Compliance constants as inverse local-mode force constants

Premises and definitions

P1. The nuclei move on one Born–Oppenheimer energy surface V. It does not depend on the nuclear masses, is unchanged by overall translation and rotation, and has continuous second derivatives.

P2. The shape of a nonlinear molecule of N atoms is described by d = 3N − 6 internal coordinates q. They are smooth, mass-independent functions of the nuclear positions and vanish at a reference geometry. They are complete and non-redundant: the Wilson matrix B of their derivatives with respect to the Cartesian coordinates has rank d there.

P3. The reference geometry is a stationary point with V = 0, and its Hessian F_ij = ∂²V/∂q_i∂q_j is positive definite. To second order,

V = ½ qᵀFq.  (1)

The index n labels the coordinate under study, and r the block of the remaining d − 1 coordinates. F_rn is a column, F_nr is its transpose, and e_n is the unit column for coordinate n.

The compliance matrix is C = F⁻¹, and C_nn is the compliance constant of q_n. The local mode of q_n is the displacement in which q_n is given a value x while all other coordinates take the values that minimise V. With W(x) the energy along this path, the local-mode (adiabatic) force constant is k_a = W″(0).

Step 1. Meaning of the compliance constant

Let a constant generalised force f act on q_n, with no force on the other coordinates. Equilibrium is the minimum of V − f q_n. By (1) this requires Fq = f e_n, so

q = f C e_n,  q_n = C_nn f.  (2)

Thus C_nn is the displacement of q_n per unit force. It is positive, because C_nn = (Ce_n)ᵀF(Ce_n) and F is positive definite.

Step 2. Relaxation of the remaining coordinates

With q_n = x, equation (1) reads

V = ½ F_nn x² + x F_nr q_r + ½ q_rᵀ F_rr q_r.

The block F_rr is the matrix of the form (1) restricted to x = 0, so it is positive definite and invertible. Define a_r = −(F_rr)⁻¹F_rn. Completing the square gives

V = ½ [F_nn − F_nr (F_rr)⁻¹F_rn] x² + ½ (q_r − a_r x)ᵀ F_rr (q_r − a_r x).  (3)

The second term is non-negative and vanishes at q_r = a_r x, which is therefore the constrained minimum. The local mode is q = a x, where the column a has the components a_n = 1 and a_r. The first term is W(x), so

k_a = F_nn − F_nr (F_rr)⁻¹F_rn.  (4)

Anharmonic terms leave (4) unchanged. Since F_rr is invertible, the implicit function theorem gives a path q_r(x) near the origin on which ∂V/∂q_r = 0. Differentiating this condition at x = 0 gives F_rn + F_rr dq_r/dx = 0, that is, dq_r/dx = a_r. On the path W′ = ∂V/∂q_n, and a second derivative gives W″(0) = F_nn + F_nr a_r, which is (4).

Step 3. The identity

Multiply a by F. The r components of the product are F_rn + F_rr a_r = 0, and the n component is F_nn + F_nr a_r = k_a. Hence Fa = k_a e_n, and multiplication by C gives

a = k_a C e_n.  (5)

The n component of (5) reads 1 = k_a C_nn, so

k_a = 1/C_nn = 1/(F⁻¹)_nn.  (6)

Comparison of (5) with (2) shows that the local mode is the deformation produced by the force f = k_a x acting on q_n alone.

Step 4. The inequality

The inverse of the positive definite matrix F_rr is positive definite, so the term subtracted in (4) is non-negative. With C_nn > 0 this gives

0 < k_a ≤ F_nn.  (7)

Equality holds if and only if F_rn = 0.

Step 5. Independence of the remaining coordinates

Let q′ be a second set that satisfies P2 and has q′_n = q_n. The other coordinates may change nonlinearly. The Jacobian J_ij = ∂q_i/∂q′_j at the reference geometry is invertible, and the chain rule gives

F′_ij = Σ_kl J_ki F_kl J_lj + Σ_k (∂V/∂q_k)(∂²q_k/∂q′_i∂q′_j).

The last sum vanishes because the point is stationary. Therefore

F′ = JᵀFJ,  C′ = J⁻¹C(J⁻¹)ᵀ.  (8)

Row n of J⁻¹ consists of the derivatives ∂q′_n/∂q_j. Since q′_n = q_n, this row is e_nᵀ. It follows that C′_nn = C_nn, and by (6) that k′_a = k_a.

The diagonal force constant instead involves column n of J. This column has the n component 1 and remaining components c_r, which depend on what is held fixed while q_n changes. Inserting it in (3) gives

F′_nn = k_a + (c_r − a_r)ᵀ F_rr (c_r − a_r).  (9)

Any c_r can be produced by the linear change q_r = q′_r + c_r q_n. Hence k_a is the smallest value that the diagonal force constant takes over all choices of the remaining coordinates.

Step 6. Independence of the masses

By P1 and P2, F contains no masses, so neither does (6). The same result follows when the local mode is built from normal modes, which do depend on the masses.

The vibrational kinetic energy is ½ q̇ᵀG⁻¹q̇, with Wilson's matrix G = BM⁻¹Bᵀ and M the diagonal matrix of nuclear masses. G is positive definite because B has rank d. Two positive definite forms can be diagonalised together, so there are normal coordinates Q, with q = LQ, such that

LᵀG⁻¹L = 1,  LᵀFL = Λ = diag(ω_α²).

Here ω_α is the angular frequency of mode α. Inverting the second relation gives C = LΛ⁻¹Lᵀ, and so

C_nn = Σ_α (L_nα)²/ω_α².  (10)

Now minimise V = ½ Σ_α ω_α² Q_α² subject to Σ_α L_nα Q_α = x. A Lagrange multiplier λ gives Q_α = λ L_nα/ω_α². By (10) the constraint becomes λC_nn = x, and the energy is W = ½ λ²C_nn = ½ x²/C_nn. This reproduces (6). The masses enter L and ω_α but cancel in the sum (10), so isotopic substitution leaves k_a unchanged.

Result

Under P1 to P3,

k_a = 1/(F⁻¹)_nn = F_nn − F_nr (F_rr)⁻¹F_rn ≤ F_nn,

and k_a depends neither on the nuclear masses nor on the choice of the remaining internal coordinates.

Numerical illustration: the C–C bond in models of benzene, ethane and ethylene

(a) Model

A C–C bond of length ℓ_σ + ξ has the σ energy D(1 − y)², with y = exp(−bξ) and ℓ_σ the length of a pure σ bond. The π electrons follow Hückel theory, with the Coulomb integral as the zero of energy and the resonance integral β = −t₀ + gξ between bonded carbon atoms. The ethane model has no π electrons, the ethylene model two and the benzene model six.

The planar ring also has the bending energy ½ k_θ Σ_j (ℓ δθ_j)². Here ℓ is its equilibrium bond length, and δθ_j is the deviation of the interior angle at atom j from 2π/3. All other coordinates are assumed to form a positive definite block of F that is uncoupled from those kept, so they drop out of (4).

The assumed parameters are D = 4 eV, b = 1.8 Å⁻¹, t₀ = 2 eV, g = 4 eV/Å and k_θ = 50 N/m. All numbers below belong to this model.

(b) Stationary points

The π energy is 2β for ethylene and 8β for the regular six-membered ring. Its derivative with respect to one bond length is therefore 2pg, with the π bond order p = 0 for ethane, 1 for ethylene and 2/3 for benzene. Stationarity requires 2Db y(1 − y) + 2pg = 0. The positive root and the curvature κ of the σ energy at that root are

y = ½ [1 + √(1 + 4pg/(Db))],  κ = 2Db² y(2y − 1).  (11)

The bond is shorter than a pure σ bond by (ln y)/b. In the ethane and ethylene models the π energy is zero or linear in ξ, and F_rn = 0, so k_a = F_nn = κ.

(c) π contribution to the ring Hessian

Number the atoms j = 0, …, 5, cyclically. Let bond j join atoms j and j + 1, and let x_j be its displacement from equilibrium. With φ = π/3 define

u_m = (1/√6) Σ_j x_j exp(−imjφ),  m = 0, ±1, ±2, 3 (modulo 6).

At equilibrium −β = t = t₀ + (g/b) ln y. Orbital μ has the coefficients exp(iμjφ)/√6 and the energy ε_μ = −2t cos μφ. The orbitals μ = 0, ±1 are doubly occupied. The changes g x_j in the resonance integrals form a perturbation H′ with

⟨ν|H′|μ⟩ = (g/√6) [exp(iμφ) + exp(−iνφ)] u_(ν−μ),

|⟨ν|H′|μ⟩|² = (2/3) g² |u_(ν−μ)|² cos²[(μ + ν)φ/2].

The second-order energy is E₂ = −2 Σ |⟨ν|H′|μ⟩|²/(ε_ν − ε_μ), summed over occupied μ and empty ν. The pairs (μ, ν) = (0, ±2) and (±1, 3) have a squared cosine of 1/4 and a gap of 3t. The pairs (1, −2) and (−1, 2) have a squared cosine of 3/4 and a gap of 2t. The cosine vanishes for the other three pairs. With w = g²/t,

E₂ = −w [(2/9)(|u₂|² + |u₋₂|²) + |u₃|²].  (12)

(d) Ring closure

Let bond j point along exp[i(jφ + η_j)] in the complex plane, where η_j is its small rotation. The six bond vectors sum to zero, which to first order gives

Σ_j (x_j + iℓη_j) exp(ijφ) = 0.

Let z_m and v_m be the Fourier components of ℓη_j and ℓδθ_j, defined like u_m. Closure then reads u₋₁ = −iz₋₁. From δθ_j = η_(j−1) − η_j follows v_m = [exp(−imφ) − 1] z_m. Since |exp(iφ) − 1| = 1, this gives v₀ = 0 and |v_±1| = |u_±1|.

The six bond displacements, together with Re v₂, Im v₂ and v₃, thus form nine independent in-plane coordinates, called set I. Adding the σ, π and bending energies gives

V = ½ Σ_m Φ_m |u_m|² + ½ k_θ (2|v₂|² + v₃²),

Φ₀ = κ,  Φ_±1 = κ + k_θ,  Φ_±2 = κ − 4w/9,  Φ₃ = κ − 2w.

The parameters give t = 2.56 eV and w = 100 N/m. The values of Φ₀, Φ₁, Φ₂ and Φ₃ are 842, 892, 798 and 642 N/m. All are positive, so P3 holds.

(e) Force constants of the ring

Take bond 0 as coordinate n. The bond block of F has the eigenvalues Φ_m, and each Fourier eigenvector has the weight 1/6 on this bond. Hence

F_nn = (Φ₀ + 2Φ₁ + 2Φ₂ + Φ₃)/6 = 811 N/m,

1/k_a = C_nn = (1/Φ₀ + 2/Φ₁ + 2/Φ₂ + 1/Φ₃)/6,  k_a = 801 N/m.

As set II take the five bonds and four angles of the open chain 4–5–0–1–2–3. Stretching bond 0 by x with the other eight coordinates fixed moves the two halves of the ring rigidly apart. Then x₃ = x₀ = x and no angle changes, so u_m = x[1 + (−1)^m]/√6 and

F′_nn = (2/3)(Φ₀ + 2Φ₂) = 1625 N/m.

Transforming the full 9 × 9 Hessian by (8) gives the relaxation term F′_nr (F′_rr)⁻¹F′_rn = 825 N/m. Equation (4) then gives k_a = 801 N/m, the same value as in set I.

(f) Comparison

Ethane model: p = 0, no shortening, C_nn = 0.00241 m/N, k_a = 415 N/m.

Benzene model: p = 2/3, shortening 0.140 Å, C_nn = 0.00125 m/N, k_a = 801 N/m.

Ethylene model: p = 1, shortening 0.186 Å, C_nn = 9.60 × 10⁻⁴ m/N, k_a = 1042 N/m.

The diagonal force constant of the model benzene bond lies below that of ethylene in set I and above it in set II. Its local-mode force constant is the same in both sets and lies between those of ethane and ethylene, at a fraction 0.62 of the interval from the first to the second.

A wide gap separates the two diagonal force constants of the same benzene bond when they are plotted against the coupling g, with D, b, t₀ and k_θ held at their assumed values. The local-mode force constant, common to both sets, runs just below the set I curve and far below the set II curve, as (7) requires. It lies between the ethane and ethylene curves except at very small g, where these two meet and the bending term k_θ = 50 N/m keeps the ring bond slightly stiffer than either.

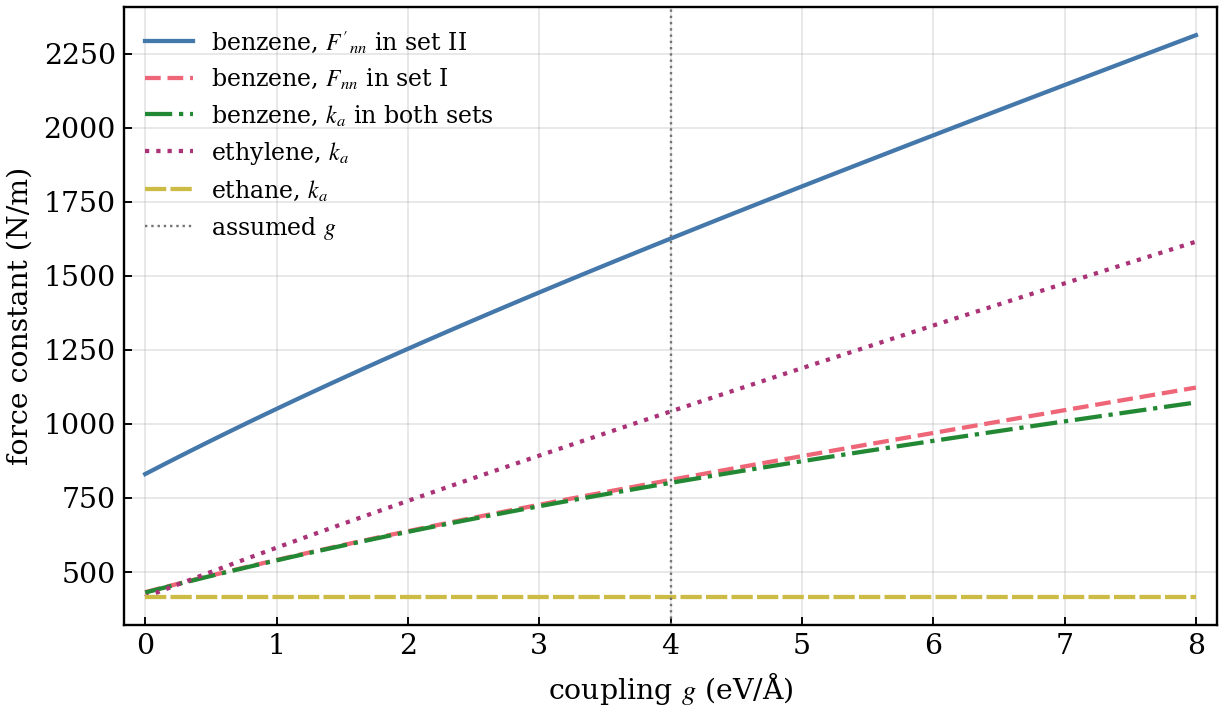

